Dear colleague,

A conical via under a uniform vertical beam stops deepening when its wall has become so steep that the light, spread over the wall, no longer exceeds the ablation threshold. For a mouth of radius a, the depth at which this happens is

D = a √((F/Ft)² − 1),

where F is the fluence of the beam and Ft its threshold at normal incidence. For your silicon vias, with a = 5 µm and F/Ft = 5, the model gives D = 24.5 µm. Below I derive the formula twice, first from the light on a small piece of wall and then from the energy budget of the whole cone. After that I set out what each route assumes, and what the formula says about your settings.

CONVENTIONS

The wafer surface is horizontal and the beam travels straight down. F is the energy of one pulse per unit area of a plane perpendicular to the beam. It has the same value everywhere across the mouth and is zero outside it.

The via is a sharp cone with its tip on the axis. Its mouth radius a stays fixed while its depth d grows from pulse to pulse. I write s = d/a for the slope of the wall, l = √(a² + d²) for its slant length from rim to tip, and φ = F/Ft for the fluence ratio, with φ > 1. The angle θ lies between the wall and the horizontal, so that tan θ = s. It is also the angle of incidence, measured between the beam and the normal to the wall.

The wall absorbs a fraction A of the light that strikes it, and A does not depend on θ. Light that is reflected is dropped from the account.

The threshold is a condition on the energy absorbed per unit area of wall. A horizontal surface at threshold absorbs A Ft per unit area. I therefore take material to be removed where the absorbed energy per unit wall area exceeds A Ft, and to stay in place elsewhere. Ft is the same for every pulse. The pulse is taken to be so short that no heat flows along the wall before the fate of the material is settled, so each piece of wall responds to the energy it absorbed itself.

FIRST ROUTE: THE LIGHT ON A SMALL PIECE OF WALL

Let z be the depth below the wafer surface, counted positive downward, and r the distance from the axis. The wall is the surface

z = d (1 − r/a), for 0 < r < a.

It starts at z = 0 on the rim and reaches z = d at the tip. To find its normal, write the surface as G = 0 with

G(r, z) = z − d (1 − r/a).

At a given r, the silicon lies at larger z than the wall, where G is positive. The gradient of G therefore points from the open via into the silicon. It has a radial component d/a and a downward component 1, so its length is √(1 + (d/a)²). The unit normal into the silicon is

n = (radial: s, downward: 1) / √(1 + s²).

The beam direction k has radial component 0 and downward component 1. The scalar product of the two is

k·n = cos θ = 1/√(1 + s²).

A small piece of wall of area dS presents the area dS cos θ to the beam. No other part of the wall shades it, because a vertical line inside the mouth meets the cone once. The piece therefore receives the energy F cos θ dS and absorbs A F cos θ dS. Its absorbed energy per unit area is

A F / √(1 + s²).

The position r has dropped out, so the whole wall is lit equally. Ablation requires

A F / √(1 + s²) > A Ft.

The factor A cancels because it is the same at both angles of incidence. What remains is √(1 + s²) < φ. Both sides are positive, so squaring keeps the order and gives

s² < φ² − 1.

A cone with a smaller slope than √(φ² − 1) is still being ablated. A cone with this slope or a larger one is not. Since a is fixed and d = a s, the boundary lies at

D = a √(φ² − 1),

which is the stated result.

It remains to connect this boundary with a train of pulses. Let g(d) be the depth gained from one pulse when the cone has depth d. Below D the wall is above threshold, and I take g to be positive and continuous there. At D and beyond, g = 0. Suppose first that no pulse carries the cone past D. The successive depths then never decrease and stay bounded by D, so they approach some limit. If that limit were smaller than D, the gain per pulse would approach a positive value, and the depths could not settle. The limit is therefore D. Suppose instead that one pulse does carry the cone past D. The cone then stops after that pulse, and it has overshot D by less than the gain of that single pulse. For steps much smaller than D, the final depth is D in either case.

SECOND ROUTE: THE ENERGY BUDGET OF THE WHOLE CONE

This route uses no normal and no angle of incidence. It compares the energy that enters the mouth with the energy needed to bring the whole wall to threshold.

The mouth has area π a², so each pulse sends the energy π a² F into the via. This amount does not depend on how deep the via is. All of it reaches the wall, because the cone is closed below. The wall absorbs

E(absorbed) = A π a² F.

The area of the wall follows from cutting the cone along a line from rim to tip and rolling it out flat. The result is a sector of a circle. Its radius is the slant length l, and its arc is the former rim, of length 2π a. A sector has half the area of its radius times its arc, so the wall area is

S = (1/2) l (2π a) = π a l.

To bring all of this area to threshold takes the energy

E(threshold) = A Ft π a l.

The comparison of totals decides the matter if the energy is spread evenly over the wall. Similarity of cones shows that it is. Take the part of the wall that lies closer to the axis than some radius r. It is itself a cone, a copy of the whole one reduced by the factor r/a. Its wall area is therefore π a l (r/a)² = π r² l/a. The light that falls into it has crossed a disc of area π r², so it brings the energy π r² F. A band of wall between the radii r₁ and r₂ is the difference of two such cones. It receives π (r₂² − r₁²) F on an area of π (r₂² − r₁²) l/a, which is

F a/l per unit wall area

for every band, however narrow and wherever it lies. Around the axis the light is even by rotational symmetry. No part of the wall is favoured, and the whole wall crosses the threshold at the same depth.

Ablation therefore goes on while E(absorbed) > E(threshold), that is, while

A π a² F > A Ft π a l.

Dividing by A π a Ft leaves l < a φ. The supply on the left side of the budget is fixed, while the demand on the right side grows with the slant length. At the stop the two are equal, and

l = a F/Ft.

The slant length at the stop is thus the mouth radius multiplied by the fluence ratio. The depth is the upright side of a right triangle with hypotenuse l and base a:

D = √(l² − a²) = √(a² φ² − a²) = a √(φ² − 1).

This is the same depth as before. For your via the slant length is 25 µm and the depth is 24.5 µm.

WHAT BOTH ROUTES ASSUME

Both routes take the conical shape and the fixed mouth as given. This is a real premise, because the threshold rule does not produce it. If an evenly lit wall loses the same thickness t everywhere, measured along its normal, then away from the tip and the rim it moves straight down by t √(1 + s²) and keeps its slope. For the cone to steepen at fixed mouth, the removal has to be distributed differently along the wall. The formula says where a sequence of steepening cones ends, and it leaves open how one cone turns into the next.

Both routes also need a sharp tip. A smoothly rounded bottom has a horizontal tangent plane on the axis. There it receives the full fluence F, which is above Ft, and drilling goes on.

This remark leads to a statement that does without the cone. Let the hole have any continuous, piecewise smooth profile h(r) that is symmetric about the axis, deepest there, and rises steadily to zero depth at r = a. With direct light alone, a piece of wall is at rest if its slope is at least √(φ² − 1). If the whole hole is at rest, adding up the slope from rim to axis gives

h(0) ≥ a √(φ² − 1) = D.

So D is the smallest depth at which any such hole can be at rest, and the cone attains it.

Finally, both routes use a threshold per unit wall area. Suppose the true condition were on the absorbed energy per unit volume just below the surface. Let the light be absorbed over a length L along its path in the solid, and let that path make the angle θ' with the normal. The heated layer then has the thickness L cos θ', and the condition for ablation becomes

F cos θ / cos θ' > Ft.

The rule per unit area corresponds to a layer whose thickness along the normal does not change with tilt, so that cos θ' stays at 1. If the light instead went straight on without refraction, θ' would equal θ, the two cosines would cancel, and no slope would stop the drilling.

Between these extremes, let the solid have a real refractive index n > 1, with sin θ = n sin θ'. At the stop, φ² cos² θ = 1 − sin² θ / n². Dividing by cos² θ and using 1/cos² θ = 1 + s² and tan² θ = s² gives

φ² = 1 + s² − s²/n².

The depth at the stop is therefore

D(n) = D / √(1 − 1/n²).

For a model solid with an assumed index n = 3.5, this is 25.6 µm instead of 24.5 µm. The stronger the refraction, the closer the two rules come to each other.

WHAT THE FIRST ROUTE ASSUMES

The first route needs the direction of the light at each point of the wall. It applies to light that arrives straight from the beam, and to an absorbed fraction that is the same at angle θ as at normal incidence. If A did depend on the angle, the stop would follow from A(θ) F cos θ = A(0) Ft, and the closed formula would no longer result from cancelling A.

In return, this route does not need a round mouth. It treats one piece of wall at a time, so it holds equally for an inverted pyramid with a square mouth of side 2a. Each face of the pyramid has the slope d/a, and all four faces reach the threshold at the same depth D.

The first route also shows what dropping the reflected light means. A mirror-like reflection turns the beam direction k into k − 2 (k·n) n. The downward component of the reflected ray is

1 − 2 cos² θ = 1 − 2/(1 + s²).

It is positive for s > 1, so on a wall steeper than half a right angle the reflected ray continues downward. Inside a closed cone it must then strike the wall again. At your stop this component is 0.920, and the reflected light does return to the wall. The formula thus holds as derived for a fully absorbing wall, A = 1. For A < 1 it leaves out a contribution that can only add to the absorbed energy. A cone shallower than D is then above threshold from direct light alone, and at D itself the parts struck again are still being ablated. With reflections included, D is a lower bound for the depth at which the cone comes to rest.

WHAT THE SECOND ROUTE ASSUMES

The second route needs the total energy through the mouth, the total area of the wall, and an even spread of the one over the other. The even spread rests on the uniform beam, on the similarity of the small cone to the large one, and on rotational symmetry. With a beam that is brighter at the centre, the totals could balance while the tip was still above threshold and the rim already below it. The budget would then no longer locate the stop, whereas the first route would still give the correct condition at each point.

In return, the budget can put a ceiling on the effect of reflections without tracing a single ray. However often the light bounces, the wall cannot absorb more than the energy π a² F that came in. If every part of the wall is to be at threshold or above, it must absorb at least A Ft π a l in total. Hence l ≤ a φ/A, and

d ≤ a √((φ/A)² − 1).

Beyond this depth some part of the cone must be below threshold. For a model wall with an assumed absorbed fraction A = 0.6, the ceiling lies at 41.4 µm. The two routes together thus give a bracket. Up to 24.5 µm the direct light alone keeps the whole wall above threshold, and beyond 41.4 µm even all the light, perfectly shared, could not do so.

WHAT THE FORMULA SAYS ABOUT YOUR VIA

All numbers in this section belong to the model with direct light and a threshold per unit wall area. Silicon enters it through Ft alone, so the ratio F/Ft and the mouth radius are enough.

At the stop the wall stands at 78.5 degrees to the horizontal. The half-angle of the cone at its tip is the complement, 11.5 degrees, and its sine is Ft/F. The depth is 4.90 times the mouth radius, or 2.45 times the mouth diameter.

Two trial depths show the threshold being crossed. In a cone 20 µm deep, the light per unit wall area is 1.21 Ft, and ablation continues. In a cone 30 µm deep it is 0.822 Ft, and the wall is at rest.

For the same mouth radius, other fluence ratios give:

F/Ft = 2: D = 8.66 µm
F/Ft = 3: D = 14.1 µm
F/Ft = 5: D = 24.5 µm
F/Ft = 8: D = 39.7 µm

Close to threshold, φ² − 1 = (φ − 1)(φ + 1) approaches 2(φ − 1), so the depth starts as a √(2(φ − 1)). It rises steeply from zero. Far above threshold it approaches a φ, and the shortfall a φ − D tends to a/(2φ). At your setting the shortfall is 0.505 µm.

The full depth D is compared here with its two limiting forms, a √(2(φ − 1)) and a φ, for a mouth radius held at 5 µm. Both axes are logarithmic, and the horizontal one shows φ − 1, the excess of the fluence ratio over its threshold value. D follows the first form close to threshold and joins the second far above it, and at your setting it already lies almost on a φ.

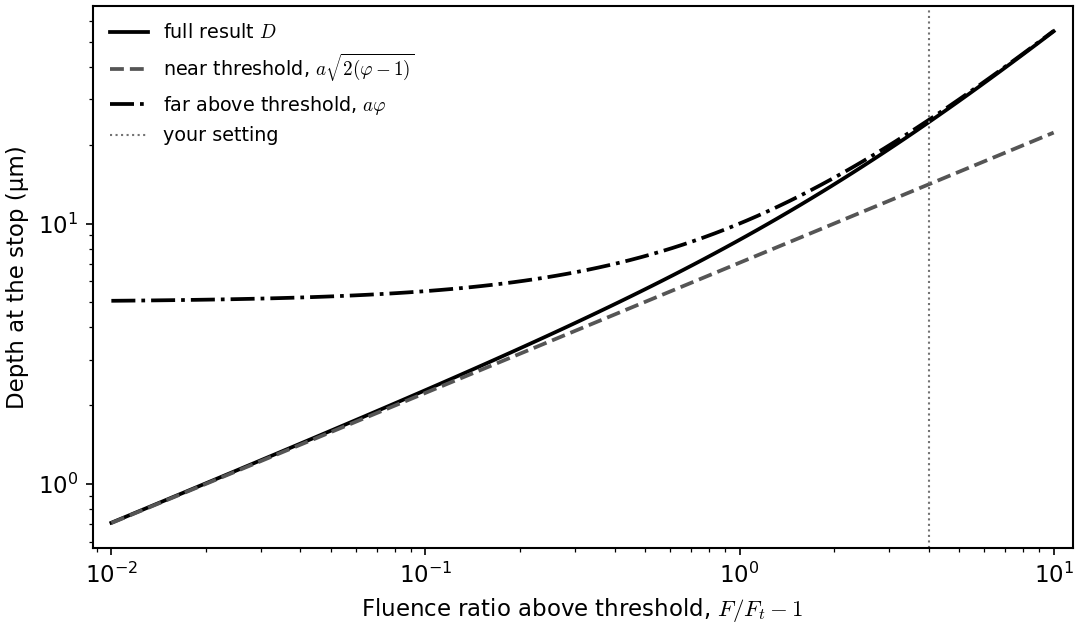

The formula can also be turned round. To reach a chosen depth d, the fluence ratio has to be at least

F/Ft = √(1 + (d/a)²).

Twice your present depth at the same mouth radius requires F/Ft = 9.85.

An error in the fluence ratio passes into the depth with the factor

(φ/D)(dD/dφ) = φ²/(φ² − 1),

which is 1.04 at your setting. If the true fluence is 10 % higher than you think, the depth is larger by 10.4 %. An error in the mouth radius at fixed fluence passes into the depth in direct proportion.

The mouth radius acts differently if you hold the pulse energy E fixed and change the spot. Then F = E/(π a²). Let b be the radius at which this fluence equals Ft, so that φ = b²/a² and

D² = b⁴/a² − a².

Both terms on the right grow smaller as a increases, so a tighter spot of the same energy drills deeper. Halving your mouth radius at fixed pulse energy raises F/Ft fourfold and moves the stop from 24.5 µm to 49.9 µm.